# Gap sensitivity of a moving-gate transistor

A resonating aluminium gate hangs over a transistor channel. When the gap changes, the drain current changes, and the relative change of current per unit of gap converts a current reading into a displacement. The gate insulator is a stack of gap and oxide, and the conversion depends on how the two thicknesses are combined.

## Device, premises and conventions

The model device is an n-channel transistor in a thin p-type semiconductor film on a thick insulator.

- The gap $g$ is the distance from the gate's underside to the oxide at the operating bias, including any static deflection. Here $g$ = 1000 nm, and the gap has relative permittivity 1.
- The oxide has thickness $d_{ox}$ = 100 nm and an assumed relative permittivity $\epsilon_r$ = 3.9.
- The film has thickness $t$ = 100 nm and acceptor density $N_A$ = 10¹⁵ cm$^{-3}$. Its assumed relative permittivity is 11.7, its assumed intrinsic density is $n_i$ = 10¹⁰ cm$^{-3}$, and the assumed work function of the neutral film material is $W_S$ = 4.9 eV.
- The temperature is 300 K and the gate voltage is $V_G$ = 2.5 V. Voltages are measured from the source.
- The field in the insulator stack is perpendicular to the film. The oxide and its two faces carry no fixed charge, and the displacement field at the back of the film is taken as zero.
- The channel is long, the electron mobility $\mu$ is constant, and the channel electrons form a sheet at the film's surface. Current is by drift.

The gate's underside is taken as a (100) face, with work function $W_{Al}$ = 4.31 eV (compiled value, Richard Tran 2019). With $q$ the elementary charge, the flat-band voltage and the Fermi potential are

$$V_{FB}=\frac{W_{Al}-W_S}{q},\qquad \phi_F=\frac{k_BT}{q}\ln\frac{N_A}{n_i}.$$

They are −0.590 V and 0.298 V. Neither depends on the gap.

**Depletion charge.** In a conducting channel the surface potential is taken as $2\phi_F+V$, where $V$ is the local channel potential, running from zero at the source to the drain voltage. Depleting the whole film takes a potential drop $qN_At^2/(2\epsilon_s)$, with $\epsilon_s$ the film's permittivity. This is 7.73 mV, less than $2\phi_F$, so the film is depleted through its full thickness. The magnitude of its depletion charge per area is therefore

$$Q_d=qN_At,$$

the same at every point of the channel and at every gap considered here.

**Current.** Let $C$ be the capacitance per area of the insulator stack. The gate charge balances the depletion charge and the electron charge, whose magnitude per area is $Q_n$:

$$Q_n=C\,(V_G-V_{FB}-2\phi_F-V)-Q_d=C\,(V_G-V_T-V),$$

$$V_T=V_{FB}+2\phi_F+\frac{Q_d}{C}.$$

For channel width $W$ and length $L$, the current is $I=\mu WQ_n\,dV/dy$ at each position $y$. In saturation $Q_n$ falls to zero at $V=V_G-V_T$. Integrating along the channel, with the length of the pinched-off part neglected, gives

$$I=\frac{\mu W}{L}\int_0^{V_G-V_T}C\,(V_G-V_T-V)\,dV=\frac{\mu WC}{2L}(V_G-V_T)^2.$$

The gap sensitivity is defined at fixed terminal voltages:

$$S=\frac1I\frac{\partial I}{\partial g}.$$

What remains is to find $C$ as a function of $g$.

## Wrong attempt

**This attempt is wrong, and so is its answer.** The subscript $w$ marks the quantities that carry the error.

> **Step 1.** The gate is separated from the film by the gap and the oxide, so the effective gap is their total thickness:
>
> $$g_w=g+d_{ox}.$$
>
> **Step 2.** The capacitance per area is $C_w=\epsilon_0/g_w$, and the threshold voltage is
>
> $$V_{T,w}=V_{FB}+2\phi_F+\frac{Q_dg_w}{\epsilon_0}.$$
>
> **Step 3.** Differentiating the logarithm of the saturation current gives
>
> $$S_w=-\frac1{g_w}\left[1+\frac{2(V_{T,w}-V_{FB}-2\phi_F)}{V_G-V_{T,w}}\right].$$
>
> **Step 4.** The effective gap is 1100 nm and the threshold voltage is 2.00 V. The sensitivity is −0.809 % per nm.

## The symptom

Close the gap. At $g=0$ the gate rests on the oxide, and the stack is a parallel-plate capacitor filled with a dielectric:

$$C(g=0)=\frac{\epsilon_r\epsilon_0}{d_{ox}}.$$

The attempt gives $C_w(g=0)=\epsilon_0/d_{ox}$ instead. That is too small by the factor $\epsilon_r$, which is 3.9 in this model.

The same fault shows without taking a limit: $\epsilon_r$ appears nowhere in $S_w$. The attempt predicts the same sensitivity for any two oxides of equal thickness, although their capacitances differ when their permittivities differ.

## The faulty line

The fault is in Step 1:

$$g_w=g+d_{ox}\qquad\text{(wrong)}.$$

This line adds lengths, whereas the quantities that add across the stack are voltages. At a given gate charge, the field in the oxide is smaller than the field in the gap by the factor $\epsilon_r$. A thickness $d_{ox}$ of oxide therefore drops as much voltage as a thickness $d_{ox}/\epsilon_r$ of gap.

Steps 2 and 3 follow correctly from Step 1. They carry its error into the capacitance and the threshold voltage.

## Mended derivation

**Effective gap.** With no charge on the oxide's upper face or inside the oxide, the displacement field $D$ has one value through the stack. The field is $D/\epsilon_0$ in the gap and $D/(\epsilon_r\epsilon_0)$ in the oxide. The voltage across the stack is

$$\frac{D}{\epsilon_0}\,g+\frac{D}{\epsilon_r\epsilon_0}\,d_{ox}=\frac{D}{\epsilon_0}\,g_e,\qquad g_e=g+\frac{d_{ox}}{\epsilon_r}.$$

Since $D$ equals the gate charge per area, $C=\epsilon_0/g_e$. At $g=0$ this becomes $\epsilon_r\epsilon_0/d_{ox}$, as the closed-gap test requires.

**Threshold voltage.** Inserting $C$ gives

$$V_T=V_{FB}+2\phi_F+\frac{Q_dg_e}{\epsilon_0}.$$

Because $V_{FB}$, $\phi_F$ and $Q_d$ do not depend on $g$, and $\partial g_e/\partial g=1$,

$$\frac{\partial V_T}{\partial g}=\frac{Q_d}{\epsilon_0}=\frac{V_T-V_{FB}-2\phi_F}{g_e}.$$

**Sensitivity.** The saturation current is

$$I=\frac{\mu W\epsilon_0}{2Lg_e}(V_G-V_T)^2.$$

Its logarithmic derivative has one term from the capacitance and one from the threshold voltage:

$$S=-\frac1{g_e}-\frac{2}{V_G-V_T}\frac{\partial V_T}{\partial g}.$$

Substituting the threshold slope gives the result:

$$\boxed{\frac1I\frac{\partial I}{\partial g}=-\frac1{g_e}\left[1+\frac{2(V_T-V_{FB}-2\phi_F)}{V_G-V_T}\right],\qquad g_e=g+\frac{d_{ox}}{\epsilon_r}}$$

Here $V_T$ is evaluated at the gap in question. Both terms are negative for $V_G>V_T$, so the current falls when the gate moves away.

**Numbers.** The effective gap is 1026 nm and the threshold voltage is 1.86 V. The capacitance term contributes −0.0975 % per nm and the threshold term −0.567 % per nm. Together they give

$S$ = −0.664 % per nm.

## Size of the error

| Quantity | Wrong attempt | Mended |
|---|---:|---:|
| Effective gap (nm) | 1100 | 1026 |
| Threshold voltage (V) | 2.00 | 1.86 |
| Overdrive $V_G-V_T$ (V) | 0.504 | 0.639 |
| Sensitivity (% per nm) | −0.809 | −0.664 |

The slip makes the effective gap too large by 7.25 %, and the magnitude of the sensitivity too large by 21.8 %. The predicted current is 58.1 % of the mended value.

**Effect on a displacement reading.** For a small gap change $\delta g$ that the current follows without delay, $\delta I/I=S\,\delta g$ to first order. Suppose the relative current amplitude is 1 %. The mended sensitivity converts it to a displacement amplitude of 1.51 nm. The wrong one gives 1.24 nm, an error of −17.9 %.

**Why the error changes sign with bias.** The slip weakens the capacitance term, because $1/g_w<1/g_e$. It also raises the threshold voltage, which reduces the overdrive and strengthens the threshold term. Write $F_d=Q_d/\epsilon_0$ for the gap field due to the depletion charge. Subtracting the two sensitivities gives

$$|S_w|-|S|=(g_w-g_e)\left[\frac{2F_d^2}{(V_G-V_T)(V_G-V_{T,w})}-\frac1{g_eg_w}\right],$$

for gate voltages above both thresholds. The bracket vanishes when

$$(V_G-V_T)(V_G-V_{T,w})=2F_d^2g_eg_w.$$

Set $u=(V_G-V_{FB}-2\phi_F)/F_d$. The two overdrives are then $F_d(u-g_e)$ and $F_d(u-g_w)$, and the condition becomes

$$u^2-(g_e+g_w)u-g_eg_w=0.$$

The positive root gives the gate voltage at which the two sensitivities agree:

$$V_G^*=V_{FB}+2\phi_F+\frac{F_d}{2}\left[g_e+g_w+\sqrt{(g_e+g_w)^2+4g_eg_w}\right].$$

For this device $V_G^*$ = 4.65 V. Below it, down to the larger threshold voltage, the wrong sensitivity is too large in magnitude; above it, too small. The next table holds the gap at 1000 nm for each gate voltage.

| $V_G$ (V) | Wrong $S_w$ (% per nm) | Mended $S$ (% per nm) | Error in magnitude (%) |
|---:|---:|---:|---:|
| 2.5 | −0.809 | −0.664 | 21.8 |
| 10 | −0.136 | −0.142 | −4.12 |

Agreement between the two sensitivities at one bias therefore does not validate the effective gap. At $V_G^*$ the sensitivities coincide while the capacitances still differ by the factor $g_w/g_e$. The closed-gap test detects the slip without reference to the bias.

At which gate voltages does the slip overstate the sensitivity, and at which does it understate it? The plot shows the relative error $|S_w|/|S|-1$ against $V_G$, with the gap held at 1000 nm and the oxide at 100 nm with $\epsilon_r$ = 3.9. The error is positive at low gate voltage, falls through zero at $V_G^*$ = 4.65 V and is negative above it.

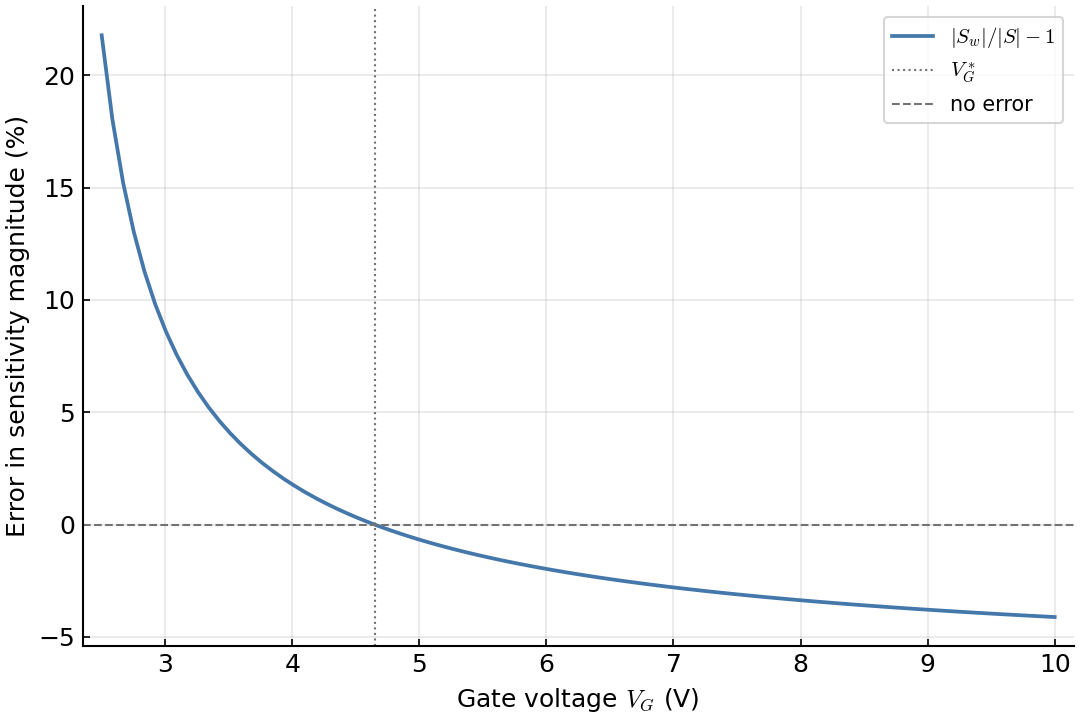

